Lateral wet oxidation of an AlInAs layer in a circular mesa

An AlInAs layer lies between InP layers in an etched mesa of circular cross-section. Steam reaches the layer at the mesa sidewall, and the oxide grows inward as a ring around a shrinking disc of unoxidised AlInAs. The disc is the aperture. This guide derives the time needed to reach a chosen aperture radius. At each "Predict", cover the lines below it and write down your own answer before reading on.

1. Symbols and premises

R is the mesa radius, a(t) the aperture radius at time t, and r the distance from the mesa axis. Oxidation starts at t = 0 with a = R. The layer has uniform thickness h. The oxidised width is y = R − a.

C(r) is the concentration of oxidant in the oxide, in molecules per volume. J(r) is its flux density, counted positive when it points inward, toward the axis.

The derivation uses these premises:

(P1) The temperature and the steam supply are constant, and the sidewall holds the oxidant concentration at the fixed value C(R) = C₀.

(P2) Oxidant moves through the oxide by diffusion with a constant diffusivity D. Since J is positive inward, Fick's law reads J = +D dC/dr.

(P3) The InP layers neither take up nor transmit oxidant, and C does not vary across the layer thickness.

(P4) At the front the oxidant reacts at the rate k C(a) per unit area, with a constant k that is the same in every direction in the plane.

(P5) Converting a unit volume of AlInAs consumes N oxidant molecules. The oxide fills the region of the layer it replaces, so R and h stay fixed.

(P6) Diffusion is quasi-steady: oxidant stored in the oxide is left out of the balance, both inside the ring and at the moving front.

Two combinations of these constants will carry the result:

A = 2D/k, a length,
B = 2D C₀/N, an area per time.

2. The straight edge as a reference

First take a long straight edge, with the same premises and an oxide of width y.

Predict: how does J vary between the edge and the front?

It does not vary. The cross-section is the same everywhere, and by (P6) nothing accumulates. The concentration therefore falls linearly, and the drop across the oxide is J y/D. The reaction needs the concentration J/k at the front. The two contributions add up to C₀:

C₀ = J/k + J y/D.

Each unit area of front consumes N dy/dt molecules per unit time, so J = N dy/dt. Solving for the speed and multiplying numerator and denominator by 2D gives

dy/dt = (C₀/N) / (1/k + y/D) = B/(A + 2y).

Separating the variables and integrating from y = 0 at t = 0 gives

B t = A y + y²  (straight edge).

The speed starts at B/A and falls for as long as the oxide widens, because the denominator grows with y.

3. Flux in the ring

Now return to the circular mesa. Draw a cylinder of radius r inside the oxide, with a < r < R. Its lateral area is 2πrh.

Predict: which quantity is now independent of r?

It is the total inflow 2πrh J(r). By (P3) no oxidant enters or leaves through the InP, and by (P6) none accumulates between two such cylinders. Dividing by 2πh leaves

r J(r) = a J(a).

The flux density therefore rises toward the axis as 1/r. The layer thickness has cancelled.

Insert Fick's law:

dC/dr = J(r)/D = a J(a)/(D r).

Integrating from the front to the sidewall gives the concentration drop across the ring:

C(R) − C(a) = [a J(a)/D] ln(R/a).

Compare this with the straight edge, where the drop was J y/D. The width y has been replaced by the length a ln(R/a), with the flux density taken at the front in both cases.

4. The speed of the front

Predict: combine the drop across the ring with the front reaction to find J(a).

By (P4) the flux arriving at the front equals the reaction rate, so C(a) = J(a)/k. By (P1), C(R) = C₀. Hence

C₀ = J(a) [1/k + (a/D) ln(R/a)].

The concentration profile that goes with this flux is

C(r) = C₀ [1/k + (a/D) ln(r/a)] / [1/k + (a/D) ln(R/a)].

It equals C₀ at r = R. At r = a its slope times D equals k C(a), as the reaction requires.

Next comes the motion of the front. During dt the aperture radius changes by da, which is negative. The converted volume is 2πah(−da), and it consumes N · 2πah(−da) molecules. The number arriving is 2πah J(a) dt. Setting the two equal gives

−da/dt = J(a)/N.

The front area 2πah has cancelled, so the speed depends on the flux density at the front. Substituting J(a) and multiplying numerator and denominator by 2D gives

v(a) = −da/dt = B / [A + 2a ln(R/a)].

This is the rate law for the circular mesa. The constants A and B are the same as for the straight edge.

5. From speed to time

Predict: which integral gives the time to reach the aperture radius a?

Write the rate law as B dt = −[A + 2a ln(R/a)] da. Integrate from the start, where the radius is R, to the time t, where it is a. The minus sign reverses the limits:

B t = ∫ from a to R of [A + 2x ln(R/x)] dx.

The first term gives A(R − a). For the second, integrate by parts. Differentiate ln(R/x), which gives −1/x, and integrate 2x, which gives x²:

∫ 2x ln(R/x) dx = x² ln(R/x) + ∫ x dx = x² ln(R/x) + x²/2.

At the upper limit x = R the logarithm vanishes and R²/2 remains. At the lower limit the value is a² ln(R/a) + a²/2. Subtracting gives the result:

B t = A(R − a) + (R² − a²)/2 − a² ln(R/a).

The formula gives t directly for a chosen a. For a chosen t it must be solved for a. The derivative of the right side with respect to a is −[A + 2a ln(R/a)], which is negative for 0 < a < R. Each time between the start and closure therefore belongs to one aperture radius.

6. Check: a narrow ring

Predict: what should the formula become when y is much smaller than R?

A narrow ring should behave like a straight strip. To test this, set s = y/R, so that a = R(1 − s). The part of B t that does not contain A is then

R² [s − s²/2 + (1 − s)² ln(1 − s)].

Expand the logarithm as ln(1 − s) = −s − s²/2 − s³/3 − … and multiply by (1 − s)² = 1 − 2s + s². Up to third order the product is

−s + (3/2)s² − s³/3.

The terms linear in s cancel in the bracket, which becomes s² − s³/3 + …. Therefore

B t = A y + y² − y³/(3R) + ….

The first two terms are the straight-edge law. The first correction due to curvature is negative, so the circular front needs less time for the same y.

7. The circular front is ahead at every width

The expansion covers small y. A short inequality covers the rest.

Predict: which is larger, a ln(R/a) or R − a?

For z > 1, ln z < z − 1. Put z = R/a and multiply by a:

a ln(R/a) < R − a = y  for 0 < a < R.

The denominator of the circular rate law is thus smaller than A + 2y. At equal oxidised width, the circular front moves faster than the straight one. It follows that it also reaches each width y > 0 sooner.

The reason lies in the flux relation of section 3. Away from the front, the flux density in the ring is smaller than J(a) by the factor a/r. A smaller flux density needs a smaller concentration gradient, so the ring uses up less of C₀ than a straight strip of equal width with the same flux density at its front.

8. Where is the front slowest?

The straight front slows down throughout.

Predict: does the circular front do the same?

The speed is smallest where g(a) = 2a ln(R/a) is largest. Its derivative is

g′(a) = 2[ln(R/a) − 1].

This is negative for a > R/e and positive for a < R/e. As the aperture shrinks from R, g first rises, peaks at a = R/e, and then falls. The front therefore decelerates until

a = R/e,

and accelerates afterwards. At the peak ln(R/a) = 1, so g = 2R/e and the lowest speed is

v_min = B/(A + 2R/e).

The position of the slowest point depends on R alone. Its time follows by putting a = R/e into the result of section 5:

B t_slow = A R(1 − 1/e) + (R²/2)(1 − 3/e²).

9. Closure

Predict: what speed does the front approach as a → 0? The logarithm grows without bound while its factor a vanishes.

Set u = ln(R/a), so that a = R e^(−u) and a ln(R/a) = R u e^(−u). As a → 0, u → ∞, and the exponential outweighs the factor u. The product tends to zero, and

v → B/A  as a → 0.

The speed returns to its starting value. At the start there is no oxide to cross. Near closure the front is so short that the total inflow it demands tends to zero, and with it the concentration drop across the ring. In both limits the front meets the full concentration C₀.

The closure time follows from the same limit. Since a² ln(R/a) also tends to zero,

B t_close = A R + R²/2.

A straight front needs B t = A R + R² to cover the distance R. The ratio of the two times is

(A + R/2)/(A + R),

which lies between 1/2 and 1 for positive A and R. It tends to 1 when R/A → 0, where the reaction sets the pace, and to 1/2 when R/A → ∞, where diffusion does.

10. Self-test: a resistance at the sidewall

Replace (P1) by a finite transfer from the gas into the oxide, J(R) = m[C₀ − C(R)], where m is a constant. C₀ is now the concentration at which this transfer stops.

Predict: which new term enters the rate law?

The flux relation gives J(R) = a J(a)/R. The sidewall therefore uses up the concentration a J(a)/(R m). With G = 2D/m, the rate law becomes

v(a) = B / [A + G a/R + 2a ln(R/a)].

Integrating the new term from a to R adds G(R² − a²)/(2R) to B t.

The starting speed is now B/(A + G), while the speed at closure is still B/A. Setting the derivative of the denominator to zero gives ln(R/a) = 1 − G/(2R). For G < 2R the slowest point is therefore

a = R exp[−1 + G/(2R)].

For G ≥ 2R the denominator decreases from the start as a shrinks, and the front accelerates all the way. Setting G = 0 restores the earlier results, which the illustration uses.

11. Numerical illustration: a model AlInAs mesa on InP at 500 °C

The mesa radius is R = 6 µm and the desired aperture radius is a = 1.5 µm. The model layer has the assumed constants A = 4 µm and B = 0.002 µm²/s at this temperature. The times and speeds below belong to this model layer.

Predict: has the front passed its slowest point when it reaches the desired aperture?

The slowest point is at R/e = 2.21 µm. The desired radius is smaller, so the front is already accelerating there.

The three terms of the result are

A(R − a) = 18.0 µm²,
(R² − a²)/2 = 16.9 µm²,
a² ln(R/a) = 3.12 µm².

Add the first two, subtract the third, and divide by B:

t = 1.59 × 10⁴ s, or 4.41 h.

The speeds along the way are

at the start: 0.500 nm/s,
at the slowest point: 0.238 nm/s,
at the desired aperture: 0.245 nm/s,
in the limit of closure: 0.500 nm/s.

How does the speed of the front change as the aperture shrinks, and how does it compare with that of a straight front at the same oxidised width? The plot shows both speeds against a for R = 6 µm, A = 4 µm and B = 0.002 µm²/s, with y = R − a for the straight edge. Read from right to left, the circular front slows down until a = R/e and then recovers its starting speed toward closure, while the straight front keeps slowing down.

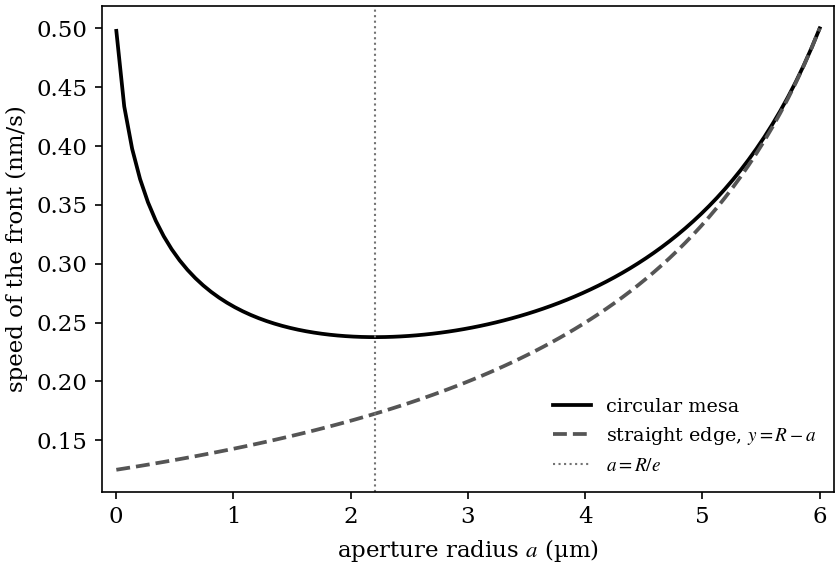

Predict: what happens if the run is timed with the straight-edge law instead?

With y = R − a = 4.50 µm, that law gives 5.31 h, which is too long. Solving the circular law for a at this time gives an aperture radius of 0.650 µm, less than half the desired value. The aperture would close completely at 5.83 h.

For this model mesa, the oxidation should therefore be stopped after 4.41 h to leave an aperture of radius 1.5 µm.